## Standard error of the mean pressure of a model gate oxide

**Problem.** A model gate oxide is simulated by ab initio molecular dynamics at constant volume and 400 K. After equilibration the pressure $P$ is recorded $N$ = 4000 times at intervals $\Delta t$ = 5 fs. The series is taken as stationary, with an assumed single-sample standard deviation $\sigma$ = 0.8 GPa and an assumed autocorrelation function $\rho(t)=e^{-t\,\Delta t/\tau_c}$, where $t$ counts samples and the assumed correlation time is $\tau_c$ = 50 fs.

Find (a) the statistical inefficiency and the effective number of samples, (b) the standard error of the mean pressure $\bar P$, and (c) a run length that brings the standard error to 0.02 GPa or below.

**Solution.**

**Formula.** For a stationary series with finite variance $\sigma^2>0$,

$$\operatorname{Var}(\bar P)=\frac{\sigma^2}{N}\,g_N,\qquad g_N=1+2\sum_{t=1}^{N-1}\left(1-\frac tN\right)\rho(t).$$

If $\sum_t|\rho(t)|$ converges, then as $N\to\infty$

$$g_N\to g=2\tau_{\rm int},\qquad \tau_{\rm int}=\frac12+\sum_{t=1}^{\infty}\rho(t).$$

Here $\tau_{\rm int}$ is dimensionless, in units of the sampling interval. For $g>0$ the effective number of samples is defined as $N_{\rm eff}=N/g$.

**Proof.** With $\bar P=N^{-1}\sum_i P_i$ and stationarity, $\operatorname{Cov}(P_i,P_j)=\sigma^2\rho(|i-j|)$, so

$$\operatorname{Var}(\bar P)=\frac{\sigma^2}{N^2}\sum_{i,j=1}^{N}\rho(|i-j|).$$

The $N$ diagonal terms each equal 1. Each lag $t\ge1$ occurs in $2(N-t)$ ordered pairs. Collecting terms gives $g_N$. The weights $1-t/N$ lie between 0 and 1 and tend to 1 at fixed $t$, so dominated convergence gives the limit.

**Exponential correlation.** Put $r=e^{-\Delta t/\tau_c}$, so that $\rho(t)=r^t$ and $0<r<1$. The geometric series gives

$$g=\frac{1+r}{1-r}=\coth\frac{\Delta t}{2\tau_c}.$$

For finite $N$,

$$\sum_{t=1}^{N-1}(N-t)r^t=\sum_{m=1}^{N-1}\sum_{t=1}^{m}r^t=\frac{r}{1-r}\left[N-\frac{1-r^N}{1-r}\right],$$

and therefore

$$g_N=g-\frac{2r(1-r^N)}{N(1-r)^2}<g.$$

**(a)** The ratio $\Delta t/\tau_c$ = (5 fs)/(50 fs) = 0.100 gives $g$ = 20.02 and $\tau_{\rm int}$ = 10.01, which is a time of 50.04 fs. Hence $N_{\rm eff}$ = 199.8.

**(b)** The finite-$N$ formula gives $g_N$ = 19.97 and

$\sqrt{\operatorname{Var}(\bar P)}=\sigma\sqrt{g_N/N}$ = (0.8 GPa) × 0.07065 = **0.0565 GPa**.

The limiting form $\sigma/\sqrt{N_{\rm eff}}$ gives 0.0566 GPa. Treating the samples as independent would give $\sigma/\sqrt N$ = 0.0126 GPa, too small by the factor $\sqrt{g_N}$ = 4.47.

The finite-$N$ standard error is compared with the limiting form and with the independent-sample estimate as $N$ varies, at fixed $\sigma$ = 0.8 GPa, $\Delta t$ = 5 fs and $\tau_c$ = 50 fs. It starts at the independent-sample value for $N=1$, where there are no pairs to correlate, and approaches the limiting form from below as the run becomes much longer than $\tau_c$. On the logarithmic axes the independent-sample line then stays a constant distance below it, so a longer run does not remove the underestimate.

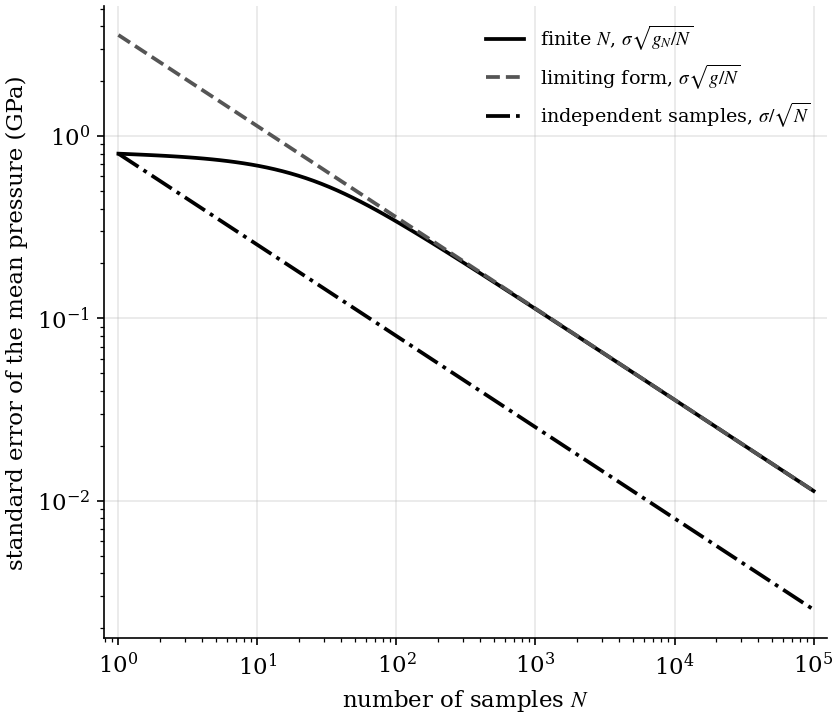

**(c)** Let $s$ = 0.02 GPa be the target. Since $g_N<g$, the condition $N\ge g\sigma^2/s^2$ suffices. The units of pressure cancel, and rounding up gives $N$ = 32027 samples. The run length is

$N\,\Delta t$ = 32027 × 5 fs = **160.135 ps**.